# The frozen-energy assumption in the straggling deficit

I count nuclear energy loss in a target of atomic density $N$. Impact points are uniform over a disc $\sigma=\pi p_{\max}^2$, with $N\sigma L=1$ and $L$ independent of energy. With $S=\int T\,d\sigma$ and $W=\int T^2\,d\sigma$, the transfer $T$ has mean $m=NLS$, mean square $q=NLW$ and variance $v=q-m^2$. I compare the schemes at path length $x=nL$, with integer $n$.

## Where it enters

Freezing $S$ and $W$ at the initial energy $E$ makes the transfers independent and identically distributed. Fixed paths then give $n$ collisions and variance $nv=x(NW-LN^2S^2)$. Exponential paths give a Poisson count, whose variance $n$ adds $nm^2$, making $xNW$. Both mean losses are $xNS$, and the deficit is $D_0=xLN^2S^2$.

## Dropping it

After a loss $\Delta$, the next transfer has mean $m-m'\Delta$ and variance $v-v'\Delta$. Primes are energy derivatives at $E$; I drop higher derivatives and products of derivatives. By the laws of total expectation and variance, the mean $\mu_k$ and variance $V_k$ of the loss after $k$ collisions obey

$$\mu_{k+1}=(1-m')\mu_k+m,\qquad V_{k+1}=(1-2m')V_k+v-v'\mu_k.$$

Inserting $\mu_k=km$ and $V_k=kv$ in the derivative terms and summing gives

$$\mu_k=km-\tfrac12k(k-1)mm',\qquad V_k=kv-\tfrac12k(k-1)(2m'v+mv').$$

Fixed paths have $k=n$. For exponential paths I use the Poisson averages $\langle k(k-1)\rangle=n^2$ and $\mathrm{Cov}[k,k(k-1)]=2n^2$, together with $v'=q'-2mm'$:

$$V_{\rm exp}=\langle V_k\rangle+\mathrm{Var}\,\mu_k=nq-\tfrac12n^2(2m'q+mq').$$

The deficit $D=V_{\rm exp}-V_n$ becomes

$$D=D_0(1-\delta),\qquad \delta=\frac{W'}{2S}+\frac{WS'}{S^2}+2NS'(x-L).$$

The first two terms survive at $x=L$, because an exponential flight can contain several collisions within that length. The mean losses also separate: the fixed-path mean exceeds the other by the fraction $\tfrac12LNS'$.

## Size for In in Si₃N₄ at 50 keV

My model target has an assumed density of 10²³ cm⁻³ and an assumed $L$ of 0.2 nm, so $p_{\max}$ is 0.126 nm. The ion has $Z_1$ = 49 and $M_1$ = 115 amu. Each partner is drawn independently: Si ($Z_2$ = 14, $M_2$ = 28 amu) with probability 3/7, otherwise nitrogen (7, 14 amu). Thus $S$, $W$ and their derivatives are averages with these weights.

I assume the potential $C/r^2$, with $C=Z_1Z_2e^2\ell/(4\pi\varepsilon_0)$ and an assumed length $\ell$ = 0.004 nm. Its classical centre-of-mass deflection is $\theta=\pi(1-p/\sqrt{p^2+b^2})$, where $b^2=C(M_1+M_2)/(M_2E)$, and

$$T=\frac{4M_1M_2}{(M_1+M_2)^2}\,E\sin^2\frac{\theta}{2}.$$

Since $T/E$ is a function of $p^2E$, changing to that variable in the integrals gives, for each species,

$$S'=\frac{\sigma T_c}{E},\qquad W'=\frac{W+\sigma T_c^2}{E},\qquad T_c=T(p_{\max}).$$

Quadrature gives $NS$ = 2.32 keV/nm and $NW$ = 21.0 keV²/nm. For $n$ = 10, or $x$ = 2.0 nm, I find:

| Term | Value |
|---|---|
| $W'/2S$ | 0.0902 |
| $WS'/S^2$ | 0.00334 |
| $2NS'(x-L)$ | 0.00310 |

The first term dominates, so the correction comes mainly from the fall of $W$ as the ion slows. In this model the deficit per length drops by 9.7%, from 1.08 to 0.975 keV²/nm. As a share of the exponential-path variance at the same order, it goes from 5.15% to 4.89%. The two mean losses differ by the fraction 8.6 × 10⁻⁵.

The term $W'/2S$ stays almost constant as the initial energy rises, while the two terms containing $S'$ fall steadily. The figure shows all three and their sum $\delta$ against $E$, with $n$ = 10, $L$ = 0.2 nm and the same target and potential. Raising the energy therefore does not remove the correction in this model: $\delta$ levels off at $W'/2S$, only a little below its value at 50 keV.

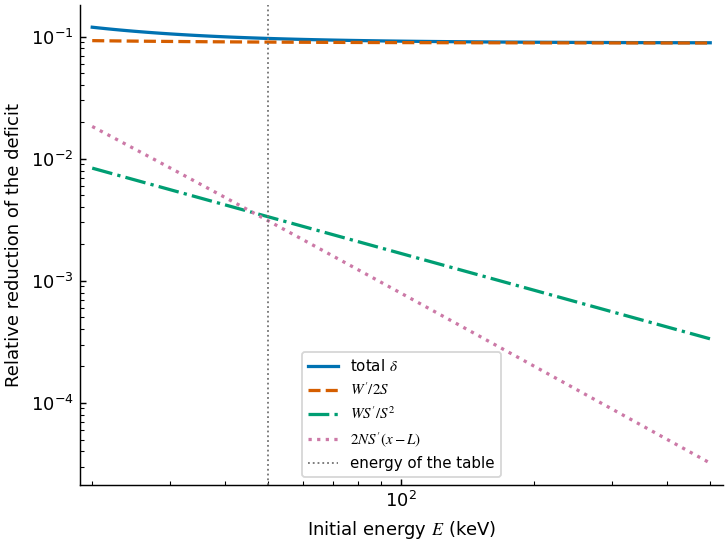

